THERMAL MASS-FLOW CONTROLLER: CONVERSION FACTOR OF A GAS MIXTURE

1. Definitions and conventions

The controller consists of a flow divider, a heated sensor capillary that forms one branch of the divider, and a valve. A feedback loop moves the valve until the reading equals the set point. All states considered are steady, so reading and set point coincide.

Symbols:
n = true total molar flow, n ≥ 0.
n_r = nitrogen-equivalent reading: the molar flow of pure nitrogen that gives the same sensor signal.
c = molar heat capacity of the flowing gas at constant pressure, Cp, in J/(mol K).
c_N = the same quantity for nitrogen.
x_i, c_i = mole fraction and molar heat capacity of species i, with Σ x_i = 1.
R = molar gas constant.

The conversion factor CF is the number by which the reading is multiplied to give the true flow:

n = CF · n_r.   (1)

A molar flow may be quoted as a standard volume flow,

Q = n R T_s/p_s,   (2)

here with T_s = 273.15 K and p_s equal to the standard atmosphere. One sccm is Q = 1 cm³/min, or 7.436 × 10⁻⁷ mol/s. The factor R T_s/p_s is the same for every gas, so Q = CF · Q_r with the same CF.

2. Premises

A1. Gas. It is an ideal gas or an ideal mixture of ideal gases. It does not react, condense or adsorb. Each c_i is constant over the temperatures in the sensor.

A2. Composition. The mole fractions are the same at every point of every branch. All species share one velocity field.

A3. Divider. Sensor and bypass are circular channels in parallel, between the same inlet pressure p₁ and outlet pressure p₂. The flow is laminar, locally fully developed and without slip. The viscosity μ does not depend on pressure. Entrance and exit losses are omitted. In the flow resistance, every channel is taken at the temperature T₀ of the instrument body.

A4. Sensor. The heated section occupies −L ≤ z ≤ L, and the gas moves towards +z. Both ends are held at T₀. A heater supplies a uniform power q per unit length. No heat leaves through the outer surface.

A5. Heat transport. At each z, gas and wall share one temperature T(z). The wall conducts along z with constant K = k_w A_w, the product of its thermal conductivity and its cross-section. Axial conduction in the gas and the kinetic and potential energy of the gas are omitted.

A6. Signal. The signal ΔT is the mean temperature of the downstream half minus that of the upstream half.

A7. Calibration. The geometry, q, K and T₀ are the same in the nitrogen calibration and in use.

3. The divider passes a fixed fraction to the sensor

Channel j has radius r_j and length ℓ_j. Under A3 the Hagen–Poiseuille law gives the local volume flow as −(π r_j⁴/(8μ)) dp/dz. By A1 the molar density is p/(R T₀). Their product is the molar flow in the channel:

n_j = −(π r_j⁴/(8μ R T₀)) p dp/dz.

In a steady state n_j is constant along the channel. Integrate from inlet to outlet:

n_j = (r_j⁴/ℓ_j) · π(p₁² − p₂²)/(16μ R T₀).   (3)

The second factor is common to all channels and cancels from any ratio of flows. With the index s for the sensor, and the sum taken over all channels including the sensor,

n_s = s n,   s = (r_s⁴/ℓ_s)/Σ_j (r_j⁴/ℓ_j).   (4)

The split ratio s is fixed by geometry. It contains neither the viscosity nor the pressures, so it is the same for nitrogen and for the process gas.

4. Energy balance of the sensor

Put θ(z) = T(z) − T₀. Energy crosses the plane at z by conduction in the wall and by flow of the gas. Each mole of gas carries its internal energy U_m and the flow work p V_m, where V_m is the molar volume. Their sum is the molar enthalpy H_m. By A5 the energy current is

J(z) = −K dθ/dz + n_s H_m(T).   (5)

The enthalpy of an ideal gas does not depend on pressure. Hence dH_m/dz = c dθ/dz, although p falls along the tube. This step brings in the heat capacity at constant pressure, and it is the molar one because n_s counts moles.

By A4 a slice dz receives q dz and loses nothing sideways. In a steady state dJ/dz = q. With (4) and (5),

K d²θ/dz² − s n c dθ/dz + q = 0,   θ(−L) = θ(L) = 0.   (6)

The gas appears in (6) in a single combination, the heat-capacity flow n c, measured in W/K.

Introduce the scaled variables

ξ = z/L,   u = Kθ/(qL²),   β = s n c L/K.   (7)

The Péclet number β compares the heat-capacity flow s n c in the sensor with the wall conductance K/L. Divide (6) by q and let primes denote d/dξ:

u″ − β u′ + 1 = 0,   u(−1) = u(1) = 0.   (8)

5. Temperature profile

At zero flow, u″ = −1 and u = (1 − ξ²)/2. This profile is even in ξ, so ΔT = 0. The centre lies ½ qL²/K above T₀.

For β > 0, a particular solution of (8) is ξ/β. The homogeneous solutions are 1 and exp(βξ). So

u = ξ/β + C₁ + C₂ exp(βξ).

The end conditions read

1/β + C₁ + C₂ exp(β) = 0,
−1/β + C₁ + C₂ exp(−β) = 0.

Their difference gives C₂ = −1/(β sinh β). Their sum gives C₁ = −C₂ cosh β. Both constants are thereby fixed, and the solution is unique:

u(ξ) = (1/β) [ξ + (cosh β − exp(βξ))/sinh β].   (9)

6. Signal

Each half of the sensor has unit length in ξ. By A6 and (7),

ΔT = (qL²/K) D(β),   D(β) = ∫₀¹ [u(ξ) − u(−ξ)] dξ.   (10)

The even part of (9) drops out of the integrand:

u(ξ) − u(−ξ) = (2/β) [ξ − sinh(βξ)/sinh β].

Integrate term by term:

D = (1/β) [1 − 2(cosh β − 1)/(β sinh β)].

Since (cosh β − 1)/sinh β = tanh(β/2),

D(β) = (1/β) [1 − (2/β) tanh(β/2)].   (11)

7. Linear range

Insert tanh y = y − y³/3 + 2y⁵/15 − … with y = β/2:

D = β/12 − β³/120 + …   (12)

Keep the first term, and use (7) and (10). This is the linear law

ΔT = b n c,   b = (1/12) s q L³/K².   (13)

The coefficient b is positive: the downstream half is the warmer one. It is built from instrument quantities, so by A7 it is the same for every gas.

To bound the error of (13), use the partial-fraction expansion of tanh. With a_k = (2k + 1)π and sums over k = 0, 1, 2, …,

(2/β) tanh(β/2) = Σ 8/(a_k² + β²).

The limit β → 0 gives Σ 8/a_k² = 1. Write the 1 in (11) as this sum and subtract term by term:

D(β) = Σ 8β/[a_k² (a_k² + β²)].   (14)

Expanding (14) in β and comparing with (12) gives Σ 8/a_k⁴ = 1/12 and Σ 8/a_k⁶ = 1/120. Next, for any a > 0,

1/(a² + β²) = 1/a² − β²/a⁴ + β⁴/[a⁴ (a² + β²)].

The last term is not negative, so the left side is at least 1/a² − β²/a⁴. It is also at most 1/a². Apply both bounds to each term of (14), and define f = 12D/β, the ratio of the full signal to the linear one:

1 − β²/10 ≤ f(β) ≤ 1.   (15)

Thus (13) holds to a relative tolerance ε whenever β ≤ √(10ε). This condition is taken as the definition of the linear range.

Equation (14) has a second consequence. The function β/(a² + β²) has the derivative (a² − β²)/(a² + β²)², which is positive for β < a. Every a_k is at least π. So D rises strictly on 0 ≤ β ≤ π, and on this interval one signal belongs to one value of β.

8. Conversion factor of a single gas

In the linear range a gas flowing at n gives the signal b n c. By the definition of the reading, nitrogen flowing at n_r gives the same signal:

b n c = b n_r c_N.

Cancel b and compare with (1):

CF = c_N/c = Cp(N₂)/Cp(gas).   (16)

Heater power, wall conductance, length and split ratio have all cancelled. A gas with c > c_N has CF < 1: fewer moles per second carry the same heat-capacity flow, and the reading exceeds the true flow.

The curvature of D does not change (16) within the model. On 0 ≤ β ≤ π, equal signals mean equal β, and by (7) equal β means n c = n_r c_N. A given reading therefore corresponds to the same β = s n_r c_N L/K for every gas.

The curvature does enter if the display is a straight-line scale, n_lin = ΔT/(b c_N). The full signal is b n c f(β), so

CF · n_lin = n f(β).

By (15), this product falls short of the true flow by a fraction of at most β²/10. At a given reading the shortfall is the same for every gas.

9. Conversion factor of a mixture

By A2 and (4), species i passes through the sensor at the molar rate x_i n_s. The viscosity of the mixture is not needed, since it cancels from (4).

By A1 there is no enthalpy of mixing, so each species carries the molar enthalpy H_i(T) of the pure gas. The flow term of (5) becomes

Σ x_i n_s H_i(T) = n_s H_m(T),   H_m = Σ x_i H_i.

The x_i are constant. Differentiate with respect to T:

c = Σ x_i c_i.   (17)

With this c, equations (6) to (16) hold unchanged. Define the factor of pure species i as CF_i = c_N/c_i, and divide (17) by c_N:

1/CF = c/c_N = Σ x_i c_i/c_N.

The result is

1/CF = Σ x_i/CF_i,   equivalently   CF = c_N/Σ x_i c_i.   (18)

The factor of the mixture is the harmonic mean of the pure-gas factors, weighted by mole fraction. Its range of validity is A1 to A7 with β ≤ π. For a straight-line scale the bound (15) applies in addition.

10. Consequences

(a) Readings add. Species i has the true flow n_i = x_i n. Multiply (18) by n and use (1):

n_r = Σ n_i/CF_i.   (19)

Each species contributes the reading that it would give if it flowed alone at its own rate n_i.

(b) The arithmetic mean overstates the flow. Let CF_a = Σ x_i CF_i. By (18),

CF_a/CF = Σ x_i² + Σ_(i<j) x_i x_j (CF_i/CF_j + CF_j/CF_i).

Subtract the identity 1 = (Σ x_i)² = Σ x_i² + 2 Σ_(i<j) x_i x_j:

CF_a/CF − 1 = Σ_(i<j) x_i x_j (CF_i − CF_j)²/(CF_i CF_j).   (20)

No term is negative. Hence CF_a ≥ CF, with equality when all species present have the same heat capacity.

(c) Mass fractions belong with mass-based factors. Let M_i be the molar masses, M = Σ x_i M_i, and M_N the molar mass of nitrogen. The true mass flow is M n and the nitrogen-equivalent mass flow is M_N n_r. Their ratio is

CF_m = (M/M_N) CF = (c_N/M_N)/(c/M).

The mass fractions are w_i = x_i M_i/M. Dividing (17) by M gives c/M = Σ w_i (c_i/M_i). With CF_m,i = (M_i/M_N) CF_i it follows that

1/CF_m = Σ w_i/CF_m,i.   (21)

So the harmonic rule takes mole fractions for molar or standard volume flows, and mass fractions for mass flows.

(d) Precursor delivery from a binary mixture. Species 1 is the precursor, with mole fraction x, and species 2 is the carrier. From (1) and (18),

n₁ = x n_r c_N/[x c₁ + (1 − x)c₂].   (22)

Take the logarithmic derivative at fixed reading:

d ln n₁/d ln x = 1 − x(c₁ − c₂)/c = c₂/c.   (23)

For c₁ > c₂ this is below 1. A richer mixture has a larger heat capacity, so the loop lowers the total flow and offsets part of the enrichment.

11. Numerical illustration: 10 % germane in hydrogen

Given: a germane mole fraction x = 0.1 and a set point Q_r = 100 sccm on the nitrogen scale, that is n_r = 7.44 × 10⁻⁵ mol/s. The molecular masses are 76.66 amu for GeH₄ and 2.016 amu for H₂.

The three gases are represented by model gases with assumed, round heat capacities:

nitrogen: c_N = 29 J/(mol K)
hydrogen: c₂ = 29 J/(mol K)
germane: c₁ = 45 J/(mol K)

The sensor is a model too, with the assumed parameters L = 10 mm, k_w = 15 W/(m K), A_w = 0.1 mm², q = 1 W/m and s = 0.01. All results below are those of this model.

Operating point. At zero flow the centre of the sensor lies 33.3 K above T₀. At the set point, β = s n_r c_N L/K = 0.144, which is below π. Equations (10) and (11) give ΔT = 0.7970 K, and the linear law (13) gives 0.7987 K. The bound (15) on the relative shortfall is 0.21 %. For a tolerance of 1 % the linear range extends to a reading of 220 sccm, so the set point lies inside it.

Conversion factor. From (16), CF₁ = 0.6444 for germane and CF₂ = 1.000 for hydrogen. From (18),

1/CF = 0.1552 + 0.9000 = 1.0552,   CF = 0.9477.

Equivalently, (17) gives c = 30.6 J/(mol K), and c_N/c is the same number.

Effect of the weighting. The arithmetic mean would be CF_a = 0.9644, too high by 1.8 %, as (20) requires. The germane mass fraction is w₁ = 0.809. Putting mass fractions in place of the x_i in (18) would give 0.691, too low by 27 %.

How much does the weighting matter at other compositions? The figure shows the harmonic mean (18) and the two incorrect rules against the germane mole fraction x, with CF₁ = 0.6444 and CF₂ = 1.000 held fixed. All three agree for the pure gases, but for every mixture the arithmetic mean lies above (18), while the curve with mass fractions lies below it and falls steeply at small x, where the heavy germane already makes up most of the mass.

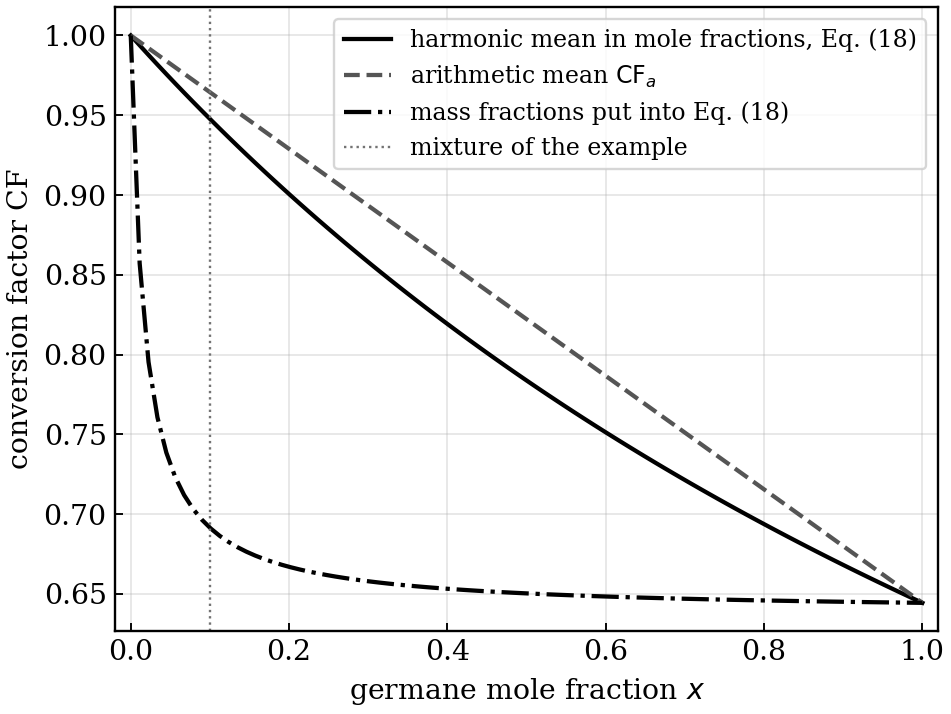

Delivered flows. The true total flow is

Q = CF · Q_r = 94.8 sccm,   or   n = 7.05 × 10⁻⁵ mol/s.

It consists of 9.48 sccm of germane and 85.3 sccm of hydrogen. The uncorrected reading exceeds the true flow by 5.5 %. By (23), a small relative change in x changes the germane flow by 0.948 times that relative change.

To deliver 10 sccm of germane, the total flow must be 100 sccm. The controller must then be set to 105.5 sccm on its nitrogen scale.